Appendix. Stress response of a shallow acceptor: reduced deformation potentials

A.1 Premises and result

The model is an acceptor of the ZnTe:Li kind: one hole bound to a negatively charged Li on a Zn site. The valence band edge is a J = 3/2 quartet with isotropic heavy and light masses m_h and m_l, and the split-off band is left out. Strain is treated to first order, and its coupling to the hole is taken as independent of wave vector. Energies are hole energies. Apart from a common shift, the strain term that defines b and d is

H_ε = b Σ_i (J_i² − 5/4) ε_ii + (d/√3) Σ_{i<j} (J_iJ_j + J_jJ_i) ε_ij.

The ground quartet has total angular momentum F = 3/2, with F = L + J. It contains an envelope f(r) with L = 0 and an envelope g(r) with L = 2, normalised by ∫(f² + g²) r² dr = 1. Its splitting is described by the same expression with F_i in place of J_i and with b′, d′ in place of b, d.

H_ε acts on J alone, so it does not connect L = 0 with L = 2. In the L = 0 part, F equals J and the factor is 1. In the L = 2 part, the state F_z = 3/2 contains J_z = 3/2, 1/2 and −1/2 with probabilities 1/5, 2/5 and 2/5. The mean of J_z² − 5/4 is therefore 1/5 − 2/5 − 2/5 = −3/5, against +1 for J_z = 3/2 itself. Both terms of H_ε are rank-2 tensors in J, so by the Wigner–Eckart theorem they share this factor:

R ≡ b′/b = d′/d = ∫f² r² dr − (3/5) ∫g² r² dr = 1 − (8/5) P, with P = ∫g² r² dr.

A.2 What fixes P

Let β = m_l/m_h. Lengths are in heavy-hole Bohr radii a_h = 4πε₀ε_s ħ²/(m_h e²), energies in ħ²/(2m_h a_h²). The operator Q = (k̂·J)² − 5/4 equals +1 for heavy and −1 for light holes, so the kinetic energy is

k² [t − cQ], t = (1 + β)/(2β), c = (1 − β)/(2β).

Q conserves F and parity, so it acts within the pair L = 0, 2. Its L = 0 diagonal element is the average over directions, which is zero. Since Q² = 1, the other diagonal element is also zero and the off-diagonal element has modulus 1. With a suitable sign of g, Q exchanges the momentum amplitudes F₀(k) and F₂(k) of f and g.

The endpoints follow. At β = 1, c = 0, the ground state is a pure 1s function, P = 0 and R = 1. As β → 0, a finite energy excludes light-hole amplitude; then F₀ = F₂ at each k, P = 1/2 and R = 1/5.

A.3 Question

The reference acceptor is bound by the Coulomb potential −2/r and has an assumed mass ratio β = 0.2. The assumed deformation potential is |b| = 1.2 eV, and the strain along [001] is ε_zz − ε_xx = 0.1%. What happens to R and to the splitting 2|b′(ε_zz − ε_xx)| when one condition is changed?

(a) The light mass is halved at fixed heavy mass.
(b) The static permittivity is multiplied by 1.2.
(c) The strain axis is turned from [001] to [111] at fixed band-edge splitting.
(d) The Coulomb potential is replaced by a contact potential at the Li site.

A.4 Answer by reasoning

(a) Halving β raises c/t = (1 − β)/(1 + β), the strength of the coupling between f and g relative to the diagonal kinetic energy. This points to a larger P and a smaller R. The solvable case (d) below supplies an estimate of the size.

(b) The potential becomes −2/(κr), with κ the permittivity factor. Setting r = κρ multiplies the whole Hamiltonian by 1/κ². The envelopes stretch together, P is unchanged, and so is R. The binding energy falls by the factor 1/κ².

(c) For [111] strain with ε_xy = ε_yz = ε_zx, the shear term is √3 d ε_xy (J_n² − 5/4), with n the unit vector along [111]. The band splits by 2√3 |d ε_xy| and the acceptor by R times this. At fixed band splitting the acceptor splitting stays the same.

(d) A contact potential acts on the L = 0 part. For a binding energy q², the momentum amplitudes are

F₀ ∝ u + v, F₂ ∝ u − v, u = 1/(k² + q²), v = 1/(k²/β + q²).

The ratio F₂/F₀ = k²(1 − β)/[k²(1 + β) + 2βq²] grows with k. At large k, u falls as k⁻², whereas the amplitude of a 1s Coulomb function falls as k⁻⁴. The contact state thus has a larger share of large wave vectors, which points to a larger P and a smaller R. The integrals over k² dk give

P = 1/2 − 2β/[(1 + √β)(1 + β^(3/2))],
R = 1/5 + 16β/[5(1 + √β)(1 + β^(3/2))].

The binding energy has dropped out. The formula reproduces both endpoints. Under the halving of β it falls from 0.606 to 0.436, which is the estimate of size for (a).

A.5 Answer by calculation

For the Coulomb cases, f is expanded in normalised functions proportional to exp(−α_n r²) and g in normalised functions proportional to r² exp(−α_n r²). The exponents are α_n = α₀ρⁿ, n = 0 to 17, with α₀ = 0.002 and ρ = 2.5. With s = α_m + α_n and w = 2√(α_mα_n)/s, the matrix elements are:

Overlap: w^(3/2) for f; w^(7/2) for g.
k²: (6α_mα_n/s) w^(3/2) for f; (14α_mα_n/s) w^(7/2) for g.
−2/r: −4√(s/π) w^(3/2) for f; −(32/15)√(s/π) w^(7/2) for g.
−k²Q, with m in f and n in g: −√15 α_m w^(7/2).

The k² elements are multiplied by t and the −k²Q elements by c. The lowest eigenvalue E of the generalised problem is the ground-state energy. If a constant λ is added to the energy of the L = 2 part, the Hellmann–Feynman theorem gives P = dE/dλ at λ = 0. The derivative is taken as a central difference between λ = ±0.001.

The band-edge splitting is 2.40 meV in each case. The acceptor values are:

Case | P | R | splitting (meV)
Reference | 0.201 | 0.678 | 1.63
(a) light mass halved | 0.313 | 0.499 | 1.20
(b) permittivity raised | 0.201 | 0.678 | 1.63
(c) axis [111] | 0.201 | 0.678 | 1.63
(d) contact potential | 0.246 | 0.606 | 1.45

In (a), R changes by −0.180; the contact estimate was −0.170. The splitting shrinks, as predicted. In (b), the splitting is preserved while the binding energy falls to 0.694 of its reference value. In (c), symmetry preserves the splitting. In (d), R changes by −0.0725, again a reduction. R remains positive in all cases, so the acceptor doublets F_n = ±3/2 and ±1/2 keep the order of the band-edge doublets J_n = ±3/2 and ±1/2.

R is plotted against the mass ratio β for the Coulomb and the contact potential, at fixed heavy mass and permittivity, with the reference β = 0.2 and the halved value 0.1 marked. Both curves fall as the light mass is reduced, and the contact curve lies below the Coulomb curve until they meet at R = 1 for equal masses.

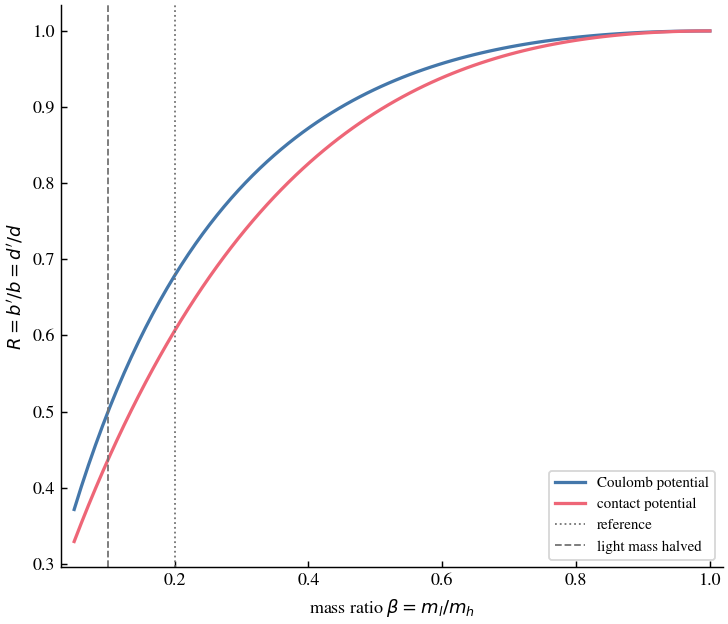

These values belong to the model with the assumed β and |b|. Within its premises, a change acts on R through the share P of the L = 2 envelope: a uniform stretching of f and g leaves R alone, and a transfer of weight from f to g lowers it.